# Trap depth from the bias slope of capture and emission times

## Problem

A model $\mathrm{SiO_2}$-gated silicon transistor is held at 100 K. Its oxide is uniform, with thickness $t_{ox}=$ 4 nm. One electron trap lies at depth $x$, measured from the channel, and exchanges electrons with the silicon but not with the gate electrode. Source, drain and body are grounded. The mean capture time $\tau_c$ (dwell time in the empty state) and mean emission time $\tau_e$ (dwell time in the filled state) are given at two gate voltages, $V_0$ and $V_0+v$ with $v=$ 0.05 V:

| Gate voltage | $\tau_c$ (s) | $\tau_e$ (s) |
|---|---|---|
| $V_0$ | 20 | 5 |
| $V_0+v$ | 4 | 10 |

(a) Solve a two-node capacitor model of the trap. (b) Find $x$. (c) Compare the model with the general slope formula.

## Solution

**Conventions.** $q>0$ is the elementary charge. Potentials are changes from their values at $V_0$ with the trap empty. Electron energies are measured from the Fermi level of the grounded silicon.

### (a) Two nodes and two trap states

The model is a chain of linear capacitors: $C_s$ from ground to the silicon surface (potential $\psi$), $C_1=C_{ox}t_{ox}/x$ from the surface to the trap (potential $\varphi$), and $C_2=C_{ox}t_{ox}/(t_{ox}-x)$ from the trap to the gate (potential $v$). The trap node is a thin plate of the full gate area, and its two states hold zero or one electron.

With charge $-u$ on the trap, charge balance at the two nodes reads

$$C_s\psi+C_1(\psi-\varphi)=0,\qquad C_1(\varphi-\psi)+C_2(\varphi-v)=-u .$$

For the empty trap, $u=0$, the chain is a voltage divider:

$$s=\frac{d\psi}{dv}=\frac{C_{ox}}{C_{ox}+C_s},\qquad \eta=\frac{d\varphi}{dv}=\frac{1/C_s+x/(t_{ox}C_{ox})}{1/C_s+1/C_{ox}}=s+(1-s)\frac{x}{t_{ox}} .$$

For general $u$, the solution is

$$\varphi=\eta v-\frac{\eta(1-x/t_{ox})}{C_{ox}}\,u .$$

Let $\varepsilon$ be the energy of transferring an electron from the Fermi level to the trap at $v=0$, without the charging work. Adding the work $-\int_0^q\varphi\,du$ at fixed gate voltage gives

$$\Delta=\varepsilon-q\eta v+E_c,\qquad E_c=\frac{q^2\eta(1-x/t_{ox})}{2C_{ox}} .$$

The charging energy $E_c$ does not depend on $v$.

The trap fills at rate $1/\tau_c$ and empties at rate $1/\tau_e$. In the stationary state the two flows balance, $p_0/\tau_c=p_1/\tau_e$. Equilibrium with the silicon requires $p_1/p_0=g\,e^{-\Delta/kT}$, where $g$ is the number of filled states divided by the number of empty states. Hence

$$\frac{\tau_c}{\tau_e}=\frac{1}{g}\,e^{\Delta/kT},\qquad
\boxed{\frac{d\ln(\tau_c/\tau_e)}{dV_G}=-\frac{q}{kT}\left[s+(1-s)\frac{x}{t_{ox}}\right]}$$

Both $g$ and $E_c$ drop out of the slope.

### (b) Numbers

Take an assumed capacitance ratio $C_s/C_{ox}=$ 4, so that $s=$ 0.200. Since $\ln(\tau_c/\tau_e)$ is linear in $v$ in this model, the two readings give the slope

$$m=\frac{1}{v}\ln\frac{(\tau_c/\tau_e)_{V_0+v}}{(\tau_c/\tau_e)_{V_0}}=−46.1\ \mathrm{V^{-1}} .$$

Then $\eta=-kTm/q=$ 0.397. This lies between $s$ and 1, the values for a trap at the channel and at the gate, so the depth falls inside the oxide:

$$x=t_{ox}\,\frac{-kTm/q-s}{1-s}=0.984\ \mathrm{nm} .$$

Setting $s=0$ in this last formula would give $\eta t_{ox}=$ 1.59 nm, too deep by $s(t_{ox}-x)$.

The conversion of the measured slope into a depth depends on the assumed ratio $C_s/C_{ox}$. The plot shows the inferred $x$ against this ratio, with the four readings, $v=$ 0.05 V, $T=$ 100 K and $t_{ox}=$ 4 nm held fixed. The depth rises steeply at small ratios and approaches the $s=0$ value from below at large ones.

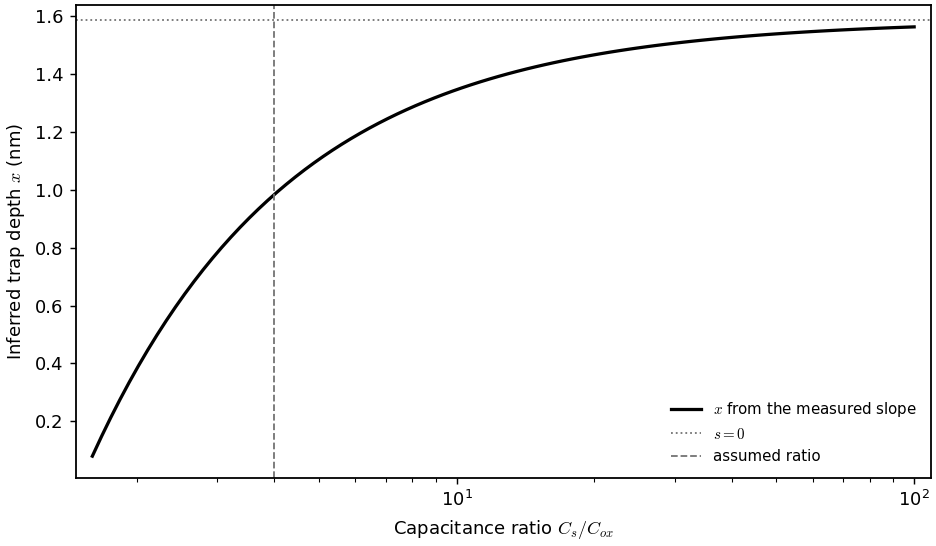

To complete the energies, assume $g=$ 2, a gate area $A=$ 10000 nm² and a relative oxide permittivity $\epsilon_r=$ 4, with $C_{ox}=\epsilon_r\epsilon_0A/t_{ox}$. The charging energy is $E_c=$ 0.271 meV, and the reading at $V_0$ fixes $\varepsilon=$ 17.6 meV. The model then gives:

| Gate voltage | $\Delta$ (meV) | $\tau_c/\tau_e$ | Filled probability $p_1$ |
|---|---|---|---|
| $V_0$ | 17.9 | 4 | 0.200 |
| $V_0+v$ | −1.92 | 0.400 | 0.714 |

The second ratio, calculated from $\Delta$, equals the ratio of the second pair of readings, because $\eta$ was obtained from the slope between the two ratios.

### (c) Comparison with the general statement

Let the silicon respond nonlinearly, with surface potential $\psi_s(V_G)$. If the oxide contains no charge that varies with $V_G$, the potential at the empty trap is

$$\varphi(x)=\psi_s+\frac{x}{t_{ox}}\,(V_G-\psi_s)+\text{constant},$$

where the constant contains the work-function difference and fixed oxide charge. Differentiation gives

$$\frac{d\varphi}{dV_G}=s+(1-s)\frac{x}{t_{ox}},\qquad s=\frac{d\psi_s}{dV_G}.$$

If the rest of the electron's addition energy and $g$ are independent of $V_G$, the equilibrium ratio again yields the boxed formula. It is now a local slope, because $s$ may vary with bias. In the capacitor chain $s$ is constant, and the same formula holds for a finite voltage step.